# Three-halves onset of gate-oxide loss under sinusoidal bias

During dummy-gate removal the last silicon clears and the ions land on thin gate oxide. I want the mean oxide yield per ion when the upper edge of the ion-energy distribution lies a small energy $D$ above the oxide threshold $E_{th}$. For a sinusoidal bias I find

$$
\bar Y \simeq \frac{2A\,D^{3/2}}{3\pi\sqrt{2aE_{th}}},
$$

where $a$ is the half-width of the distribution and $A$ is the slope constant of the yield law. Below I derive this law, bound its error, find the next term, and convert the yield to lost thickness.

## Premises and conventions

**Ion energy.** The ions are singly charged. They cross the sheath without collisions, in a time so short compared with the bias period that each ion feels one value of the sheath voltage. I write this voltage as $V_0+V_1\cos\varphi$, with $V_1>0$ and bias phase $\varphi$. With a fixed entrance energy $E_i$ and elementary charge $e$, the impact energy is

$$
E(\varphi)=E_0+a\cos\varphi,\qquad E_0=E_i+eV_0,\qquad a=eV_1 .
$$

I take $E_0\ge a$, so that no impact energy is negative.

**Ion flux.** The flux $\Gamma$ at the oxide does not depend on $\varphi$. The phase at which an ion arrives is therefore uniformly distributed over one period.

**Yield.** All oxide loss is assigned to ion impact, with the yield counted in SiO$_2$ formula units per ion:

$$
Y(E)=\begin{cases}A\left(\sqrt E-\sqrt{E_{th}}\right), & E>E_{th},\\[2pt] 0, & E\le E_{th}.\end{cases}
$$

The constant $A$ has the unit of an inverse square root of energy. Both $A$ and $E_{th}$ stay fixed during the exposure.

**Overshoot.** The upper edge of the distribution is $E_0+a$, and I define

$$
D=E_0+a-E_{th},\qquad 0<D<2a .
$$

The upper limit on $D$ keeps the lower edge $E_0-a$ below the threshold. The onset is the limit $D\to0^+$ at fixed $a$ and $E_{th}$.

## Step 1: from uniform phase to the arcsine distribution

The cosine is even, so the phases $\varphi$ and $-\varphi$ give the same energy. I can fold the period onto $0\le\varphi\le\pi$, where the phase density is $1/\pi$. On this interval $E$ falls monotonically, with

$$
\left|\frac{dE}{d\varphi}\right|=a\sin\varphi=\sqrt{a^2-(E-E_0)^2}.
$$

Conservation of probability, $f(E)\,|dE|=d\varphi/\pi$, gives

$$
f(E)=\frac{1}{\pi\sqrt{a^2-(E-E_0)^2}},\qquad |E-E_0|<a .
$$

This is the arcsine density. Its integral over energy is 1, because it is the image of a normalized phase density.

The onset concerns the upper edge, so I measure energy downward from there:

$$
u=E_0+a-E=a(1-\cos\varphi).
$$

Since $E-E_0=a-u$, the expression under the root becomes $a^2-(a-u)^2=u(2a-u)$. The density in $u$ is

$$
g(u)=\frac{1}{\pi\sqrt{u(2a-u)}},\qquad 0<u<2a .
$$

Near $u=0$ it grows as $u^{-1/2}$. This singularity is integrable, and it will set the exponent of the onset.

## Step 2: the mean yield as an integral

An ion at depth $u$ has energy $E=E_{th}+D-u$. It removes oxide if $u<D$. The mean yield is therefore

$$
\bar Y=\frac{A}{\pi}\int_0^D
\frac{\sqrt{E_{th}+D-u}-\sqrt{E_{th}}}{\sqrt{u(2a-u)}}\,du .
$$

No approximation has entered beyond the premises. To expose the small parameters I set

$$
u=Ds,\qquad \varepsilon=\frac{D}{E_{th}},\qquad \delta=\frac{D}{2a},
$$

with $0<s<1$. The excess energy is then $D(1-s)$. Multiplying the difference of roots by its conjugate sum gives

$$
\sqrt{E_{th}+D(1-s)}-\sqrt{E_{th}}
=\frac{D(1-s)}{\sqrt{E_{th}+D(1-s)}+\sqrt{E_{th}}}
=\frac{D(1-s)}{2\sqrt{E_{th}}}\,P(s),
$$

$$
P(s)=\frac{2}{1+\sqrt{1+\varepsilon(1-s)}} .
$$

The measure transforms as

$$
\frac{du}{\sqrt{u(2a-u)}}
=\frac{D\,ds}{\sqrt{Ds}\,\sqrt{2a}\,\sqrt{1-\delta s}}
=\sqrt{\frac{D}{2a}}\;\frac{Q(s)}{\sqrt s}\,ds,
\qquad Q(s)=\frac{1}{\sqrt{1-\delta s}} .
$$

Multiplying the two pieces, I obtain

$$
\bar Y=\frac{A\,D^{3/2}}{2\pi\sqrt{2aE_{th}}}
\int_0^1\frac{1-s}{\sqrt s}\,P(s)\,Q(s)\,ds .
$$

One power of $D$ comes from the excess energy. Another half power comes from the distribution at its edge.

## Step 3: the leading term

As $D\to0^+$, both $\varepsilon$ and $\delta$ tend to zero, and $P$ and $Q$ tend to 1 uniformly in $s$. The remaining integral is

$$
\int_0^1\frac{1-s}{\sqrt s}\,ds
=\left[2s^{1/2}-\tfrac23s^{3/2}\right]_0^1
=2-\tfrac23=\tfrac43 .
$$

The leading term follows:

$$
\boxed{\;\bar Y_0=\frac{2A\,D^{3/2}}{3\pi\sqrt{2aE_{th}}}\;}
$$

For $D\le0$ no ion exceeds the threshold, and the mean yield is zero. At $D=0$ the yield therefore starts continuously. Its first derivative with respect to $D$, proportional to $D^{1/2}$, also starts from zero.

## Step 4: a two-sided bound

I can bound the error without expanding anything. Dividing the integral of Step 2 by the leading term gives

$$
\frac{\bar Y}{\bar Y_0}=\int_0^1 w(s)\,P(s)\,Q(s)\,ds,
\qquad w(s)=\frac34\,\frac{1-s}{\sqrt s}.
$$

The weight $w$ is nonnegative and integrates to 1 by Step 3. The ratio is thus a weighted average of $PQ$.

For $0\le s\le1$ the quantity $\varepsilon(1-s)$ lies between 0 and $\varepsilon$. Hence

$$
\frac{2}{1+\sqrt{1+\varepsilon}}\le P(s)\le1 .
$$

Likewise $\delta s$ lies between 0 and $\delta$, and

$$
1\le Q(s)\le\frac{1}{\sqrt{1-\delta}} .
$$

The average obeys the product of these bounds:

$$
\frac{2}{1+\sqrt{1+D/E_{th}}}\;\le\;\frac{\bar Y}{\bar Y_0}\;\le\;\frac{1}{\sqrt{1-D/(2a)}} .
$$

Both sides tend to 1 as $D\to0^+$, which proves the leading law again. The result requires $D$ to be small against two separate energies, $E_{th}$ and $2a$. The first makes the yield law nearly linear over the active energies. The second keeps the active energies close to the upper edge.

## Step 5: the first correction

To see the sign of the error I expand the two factors to first order:

$$
P(s)=1-\frac{\varepsilon}{4}(1-s)+\dots,\qquad
Q(s)=1+\frac{\delta}{2}s+\dots
$$

For $\varepsilon\le\tfrac12$ and $\delta\le\tfrac12$ the second derivatives of $PQ$ with respect to $\varepsilon$ and $\delta$ are bounded uniformly in $s$. The remainder after averaging is therefore of second order in $D$. The two averages I need are

$$
\int_0^1 w(s)(1-s)\,ds
=\frac34\int_0^1\frac{1-2s+s^2}{\sqrt s}\,ds
=\frac34\left(2-\frac43+\frac25\right)=\frac45,
$$

$$
\int_0^1 w(s)\,s\,ds
=\frac34\int_0^1\left(s^{1/2}-s^{3/2}\right)ds
=\frac34\left(\frac23-\frac25\right)=\frac15 .
$$

They add to 1, as they must. Substitution gives

$$
\frac{\bar Y}{\bar Y_0}=1-\frac{\varepsilon}{5}+\frac{\delta}{10}+O(D^2)
=1+\frac D5\left(\frac1{4a}-\frac1{E_{th}}\right)+O(D^2).
$$

The curvature of the square-root yield lowers the result, while the factor $Q$ raises it. At first order the two effects cancel when $E_{th}=4a$. For $E_{th}<4a$ the leading law overestimates the yield at sufficiently small $D$. For $E_{th}>4a$ it underestimates it there.

## Step 6: the same result in the time domain

I check the coefficient by a route that does not use the energy density. Close to the voltage crest,

$$
E(\varphi)-E_{th}=D-a(1-\cos\varphi)\simeq D-\frac{a\varphi^2}{2}.
$$

This is a parabolic cap. It crosses zero at $\varphi=\pm\varphi_1$, with $\varphi_1=\sqrt{2D/a}$. The next term of the cosine series contributes $a\varphi^4/24$, which inside the cap is at most $D^2/(6a)$. Relative to $D$ it vanishes at the onset.

The excess energy averaged over the full period, with zero counted outside the cap, is

$$
\frac1{2\pi}\int_{-\varphi_1}^{\varphi_1}\left(D-\frac{a\varphi^2}{2}\right)d\varphi
=\frac{1}{2\pi}\,\frac43D\varphi_1
=\frac{2D}{3\pi}\sqrt{\frac{2D}{a}} .
$$

The linearized yield is $A(E-E_{th})/(2\sqrt{E_{th}})$. Multiplying the averaged excess by $A/(2\sqrt{E_{th}})$ gives

$$
\frac{A}{2\sqrt{E_{th}}}\,\frac{2D}{3\pi}\sqrt{\frac{2D}{a}}
=\frac{\sqrt2\,A\,D^{3/2}}{3\pi\sqrt{aE_{th}}}
=\frac{2A\,D^{3/2}}{3\pi\sqrt{2aE_{th}}} .
$$

This agrees with Step 3.

## Step 7: what the exponent contains

The fraction of ions above threshold is the fraction of phases inside the cap:

$$
p=\frac1\pi\arccos\left(1-\frac Da\right)\simeq\frac1\pi\sqrt{\frac{2D}{a}} .
$$

Dividing the averaged excess of Step 6 by this fraction gives the mean excess energy of an active ion, which is $2D/3$ at leading order. The number of active ions grows as $D^{1/2}$, and the yield of each grows on average as $D$. Their product is the three-halves law.

A flat distribution with the same edges makes the role of the singularity explicit. Its density is $1/(2a)$, and the linearized yield gives

$$
\bar Y_{flat}\simeq\frac{A}{2\sqrt{E_{th}}}\int_0^D\frac{D-u}{2a}\,du
=\frac{A\,D^2}{8a\sqrt{E_{th}}} .
$$

The ratio of the two leading terms is

$$
\frac{\bar Y_0}{\bar Y_{flat}}=\frac{8\sqrt2}{3\pi}\sqrt{\frac aD} .
$$

It diverges as $D\to0^+$. Replacing the arcsine distribution by a flat one thus changes the exponent, and with it the predicted oxide loss near onset.

Replacing the distribution by its mean energy changes the answer further. Since $E_0-E_{th}=D-a$, the mean energy lies below threshold whenever $D<a$. A calculation at the mean energy then predicts zero loss, although $\bar Y$ is positive.

## Step 8: response to the bias settings

At fixed $a$, raising $E_0$ raises $D$ by the same amount, and

$$
\left(\frac{\partial\ln\bar Y_0}{\partial\ln D}\right)_a=\frac32 .
$$

At fixed mean energy, a larger half-width acts in two ways. It raises the upper edge, and it spreads the ions over a wider range. With $D=E_0+a-E_{th}$ I find

$$
\left(\frac{\partial\ln\bar Y_0}{\partial\ln a}\right)_{E_0}
=\frac{3a}{2D}-\frac12 .
$$

Near onset the first term dominates, since it diverges as $D\to0^+$. If $D$ is held fixed instead, the leading yield falls as $a^{-1/2}$.

The law also yields the threshold from two losses. Let two exposures of equal duration and flux use the same $a$ but mean energies $E_1<E_2$, with losses $\Delta h_1$ and $\Delta h_2$. Their overshoots have the ratio $\rho=(\Delta h_2/\Delta h_1)^{2/3}$ at leading order, and they differ by $E_2-E_1$. Hence

$$
D_1=\frac{E_2-E_1}{\rho-1},\qquad E_{th}=E_1+a-D_1 .
$$

The constants $A$, $\Gamma$ and the oxide density cancel.

## Step 9: from yield to thickness

Let $n$ be the number density of SiO$_2$ formula units. Each removed unit takes away the volume $1/n$. During an exposure of duration $t$, at constant flux and with oxide still present, the loss is

$$
\Delta h=\frac{\Gamma\,\bar Y\,t}{n}
\simeq\frac{2A\,\Gamma t\,D^{3/2}}{3\pi n\sqrt{2aE_{th}}} .
$$

If a loss $\Delta h_b$ is permitted, the leading law can be inverted for the permitted overshoot:

$$
D_b=\left[\frac{3\pi n\,\Delta h_b\sqrt{2aE_{th}}}{2A\,\Gamma t}\right]^{2/3}.
$$

Doubling the exposure time multiplies $D_b$ by $2^{-2/3}$, or 0.630.

## Numerical illustration: dummy-gate removal over thin oxide

I take a model gate oxide of thickness 2 nm, exposed for 30 s after the silicon has cleared. The half-width is $a=$ 8 eV and the overshoot is $D=$ 1 eV. The model parameters are assumed:

- threshold $E_{th}=$ 25 eV;
- yield 0.25 at the reference energy 100 eV, which fixes $A$;
- ion flux $\Gamma=$ 10¹⁶ cm$^{-2}$ s$^{-1}$;
- oxide density $n=$ 2.3 × 10²² formula units per cm$^3$.

The reference yield gives $A=$ 0.0500 eV$^{-1/2}$. The mean ion energy is $E_0=E_{th}+D-a=$ 18 eV, which lies below threshold. The fraction of ions above threshold is nevertheless 0.161.

| Quantity | Value |
|---|---|
| Leading mean yield $\bar Y_0$ | 5.31 × 10⁻⁴ |
| Mean yield from the full integral | 5.30 × 10⁻⁴ |
| Ratio $\bar Y/\bar Y_0$, full integral | 0.99848 |
| Ratio with the first correction | 0.99825 |
| Lower bound on the ratio | 0.99020 |
| Upper bound on the ratio | 1.0328 |
| Oxide loss, leading law | 0.0692 nm |
| Oxide loss, full integral | 0.0691 nm |

The ratio lies below 1, in accord with Step 5, because here $E_{th}<4a$. The loss from the full integral is 3.45 percent of the initial thickness.

The plot below shows the mean yield from the full integral against the overshoot, together with the leading term for a flat distribution with the same edges, at fixed $a=$ 8 eV, $E_{th}=$ 25 eV and the same $A$. On the logarithmic axes the full integral rises almost as a straight line of slope 3/2, while the flat distribution gives the steeper slope 2. The gap between them widens toward the onset, where the flat distribution increasingly underestimates the oxide loss.

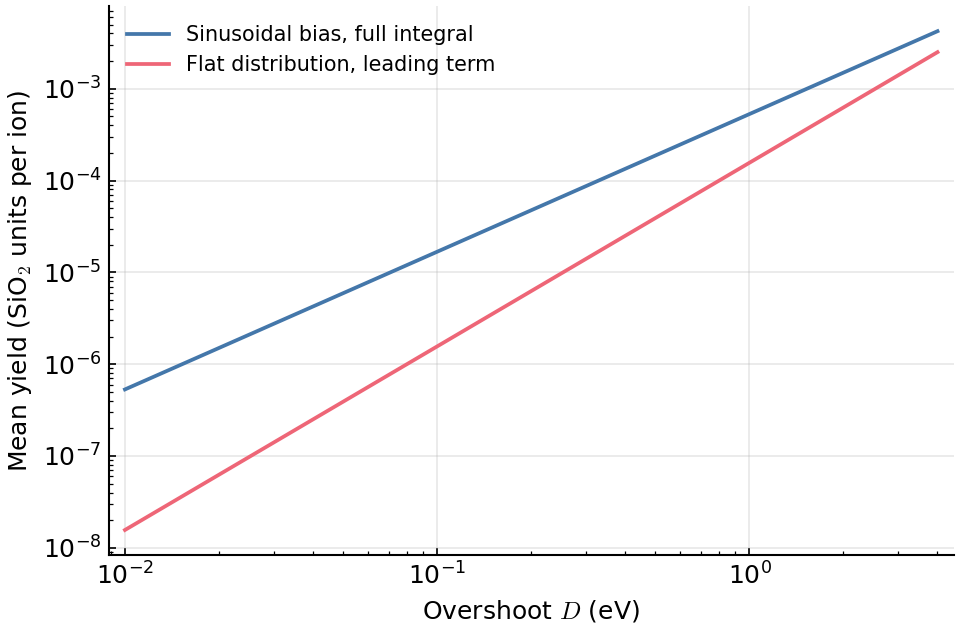

Now I permit a loss of 0.2 nm in the same time. The inverted law gives $D_b=$ 2.03 eV, which corresponds to a mean ion energy of 19.0 eV at the same half-width. Inserting this overshoot into the full integral returns a loss of 0.1995 nm, which is within the permitted value. For this model oxide, the leading three-halves law therefore sets a bias limit that respects the loss budget.